Student: A normally-off gallium nitride transistor with a p-type gate injects holes, and some spread sideways into the access region. How does that change the resistance there? The holes are not the channel.

Lecturer: They bring electrons with them. Put x = 0 at the gate edge and let the access region be a strip of width W running to x = d. All densities are sheet densities, per unit area, and q is the positive elementary charge. These are the premises:

1. Without injection the two-dimensional electron gas has a uniform density n₀.
2. In steady state the injected holes have the density p(x) = p₀ exp(−x/Lₐ), where Lₐ is the lateral decay length.
3. Each injected hole is neutralised by one extra electron in the channel.
4. All channel electrons have the same constant mobility μₙ, and the temperature is uniform.
5. The electron current I is the same at every x, and R is the resistance of the electron path alone.

Premises 1 to 3 give the electron density

n(x) = n₀ + p₀ exp(−x/Lₐ).

Student: Premise 5 bothers me. The holes decay because they recombine, and each recombination takes an electron.

Lecturer: It does. In steady state the electron current changes along the strip by q times the number of recombinations per second in it. The premise is that this change is small compared with I, and the model sets it to zero.

Student: Then you will write Ohm's law for each slice. But n(x) has a slope, so electrons also diffuse. Ohm's law with the electric field misses that.

Lecturer: So we use the quasi-Fermi potential. Let −qψ be the energy of the subband bottom and −qφ the electron quasi-Fermi level. Take one occupied subband, so that the density is a function of the difference alone: n = f(ψ − φ). With current counted positive towards +x, drift and diffusion give the current per unit width

J = −qμₙ n dψ/dx + qDₙ dn/dx.

The chain rule gives dn/dx = f′ (dψ/dx − dφ/dx), where f′ is the derivative of f with respect to its argument. The Einstein relation for arbitrary degeneracy, valid for local equilibrium within the electron gas, is Dₙ = μₙ n/f′. Insert both:

J = −qμₙ n dψ/dx + qμₙ n (dψ/dx − dφ/dx) = −qμₙ n dφ/dx.

The diffusion term is now inside φ. Define R as the drop in φ divided by the current, R = [φ(0) − φ(d)]/I. Since I = WJ is constant,

R = (1/(qμₙW)) ∫₀ᵈ dx/n(x).

Student: Fine. Now the integral. There is an exponential in the denominator.

Lecturer: Multiply numerator and denominator by exp(x/Lₐ):

1/(n₀ + p₀ exp(−x/Lₐ)) = exp(x/Lₐ)/(n₀ exp(x/Lₐ) + p₀).

The derivative of the new denominator is (n₀/Lₐ) exp(x/Lₐ), so the numerator is Lₐ/n₀ times that derivative. An antiderivative is therefore

(Lₐ/n₀) ln(n₀ exp(x/Lₐ) + p₀).

Between the limits this gives

∫₀ᵈ dx/n(x) = (Lₐ/n₀) [ln(n₀ exp(d/Lₐ) + p₀) − ln(n₀ + p₀)].

Take the factor exp(d/Lₐ) out of the first logarithm:

ln(n₀ exp(d/Lₐ) + p₀) = d/Lₐ + ln(n₀ + p₀ exp(−d/Lₐ)).

Hence

R = (1/(qμₙWn₀)) [d − Lₐ ln((n₀ + p₀)/(n₀ + p₀ exp(−d/Lₐ)))].

Student: What does the bracket mean?

Lecturer: It is a length. Without injection, p₀ = 0 and the resistance is R₀ = d/(qμₙWn₀). With injection, R equals the resistance of an uninjected strip of length d − ΔL, where

ΔL = Lₐ ln((n₀ + p₀)/(n₀ + p₀ exp(−d/Lₐ))).

The saving R₀ − R is the resistance of a length ΔL of the original strip. Now let d/Lₐ grow at a fixed ratio p₀/n₀. The exponential goes to zero, and

ΔL → Lₐ ln(1 + p₀/n₀).

Student: That logarithm grows without bound as I raise p₀. Could I remove more length than the strip has?

Lecturer: Not with the full formula. For d > 0 we have n₀ < n₀ exp(d/Lₐ), so

n₀ + p₀ < exp(d/Lₐ) [n₀ + p₀ exp(−d/Lₐ)].

Divide by the bracket and take the logarithm: ΔL < d. Your objection does show that the limiting form needs a condition on p₀ too. Subtract the full ΔL from its limit:

Lₐ ln(1 + p₀/n₀) − ΔL = Lₐ ln(1 + (p₀/n₀) exp(−d/Lₐ)).

Since ln(1 + u) < u for u > 0, this shortfall is less than Lₐ (p₀/n₀) exp(−d/Lₐ). At p₀ = n₀ the bound is Lₐ exp(−d/Lₐ), so d much longer than Lₐ is then sufficient.

Student: Let me test the case p₀ = n₀ with a simpler argument. The total excess per unit width is p₀Lₐ. Divided by n₀, that is a length Lₐ. Why isn't the saving Lₐ?

Lecturer: Because resistance adds up 1/n, not n. In units of 1/(qμₙWn₀), a slice dx saves

[1 − n₀/n(x)] dx = [p(x)/(n₀ + p(x))] dx.

Your estimate replaces the denominator by n₀, which is smaller than n₀ + p(x), so it overstates the saving in every slice.

Student: Then I'll correct it. The density is doubled at the gate edge, so I halve the resistance over one decay length and ignore the rest. That saves Lₐ/2.

Lecturer: Now there are two errors of opposite sign. Within the first decay length the density falls below 2n₀, so the saving there is less than Lₐ/2. Put d = Lₐ and p₀ = n₀ in the formula for ΔL: it is 0.380 Lₐ. The tail beyond x = Lₐ, which you dropped, adds 0.313 Lₐ in a long strip. The sum is Lₐ ln 2, or 0.693 Lₐ.

Student: So the answer lies between my two guesses. Is that an accident of p₀ = n₀?

Lecturer: No. Write r = p₀/n₀ and use

ln(1 + r) = ∫₀ʳ ds/(1 + s).

For 0 < s < r the integrand lies between 1/(1 + r) and 1. Therefore

r/(1 + r) < ln(1 + r) < r for every r > 0.

The left side is your box of constant density p₀ and length Lₐ; the right side is your charge count. At r = 1 they are 1/2 and 1.

How far do your two guesses stray from the long-strip saving as the injection rises? The plot shows all three removed lengths in units of Lₐ against r, with Lₐ held fixed. They nearly coincide at small r, then separate: the charge count climbs ever further above the logarithm, and the box falls ever further below it.

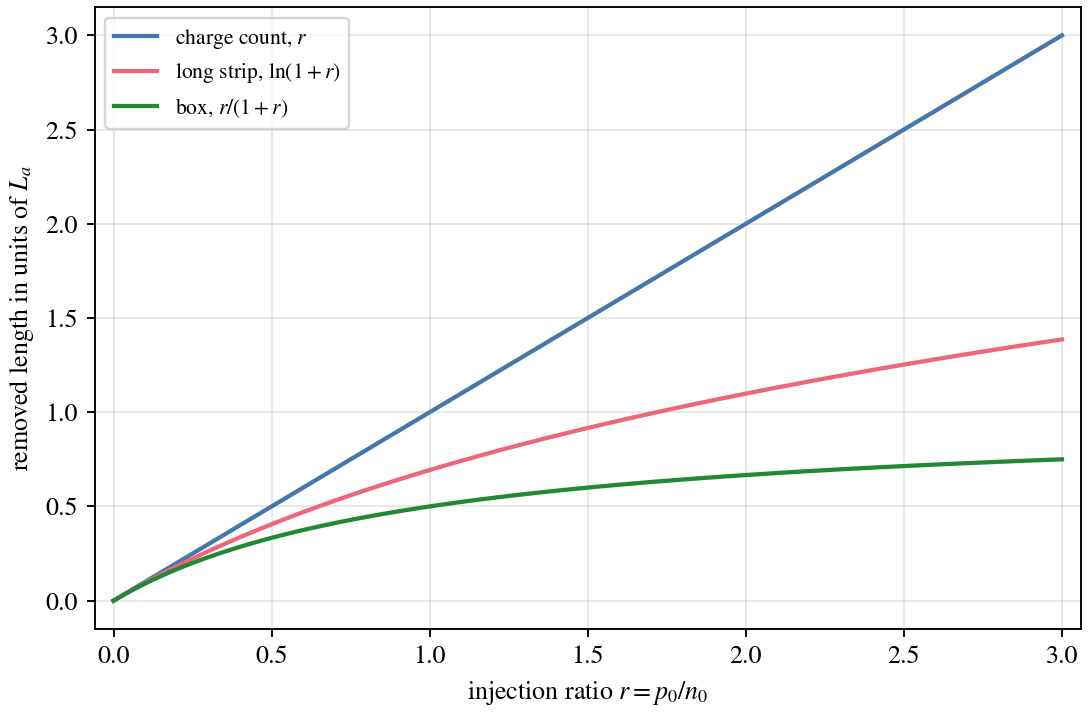

Student: Does injecting still harder pay?

Lecturer: Differentiate the long-strip result at fixed Lₐ: dΔL/dr = Lₐ/(1 + r). At r = 1 a further small increase in r removes half as much length as the same increase did at r = 0.

Student: Give me numbers for strong injection, p₀ = n₀.

Lecturer: Take a model transistor with an access length d = 5 μm and a width W = 1 mm. The assumed parameters are Lₐ = 1 μm, n₀ = 8 × 10¹² cm⁻² and μₙ = 1500 cm²/(V s). Setting p₀ = n₀ makes the density at the gate edge 2n₀.

Without injection:
R₀ = d/(qμₙWn₀) = 2.60 Ω.

Removed length, from the full formula:
ΔL = Lₐ ln(2/(1 + exp(−d/Lₐ))) = 0.6864 μm.

With injection:
R = (d − ΔL)/(qμₙWn₀) = 2.24 Ω.

Student: And the long-strip shortcut?

Lecturer: Lₐ ln 2 = 0.6931 μm, which exceeds the full ΔL by 6.7 nm. In this model, injection lowers the access resistance by 0.357 Ω, or 13.7 % of R₀. The electrons see a strip with an effective length of 4.31 μm.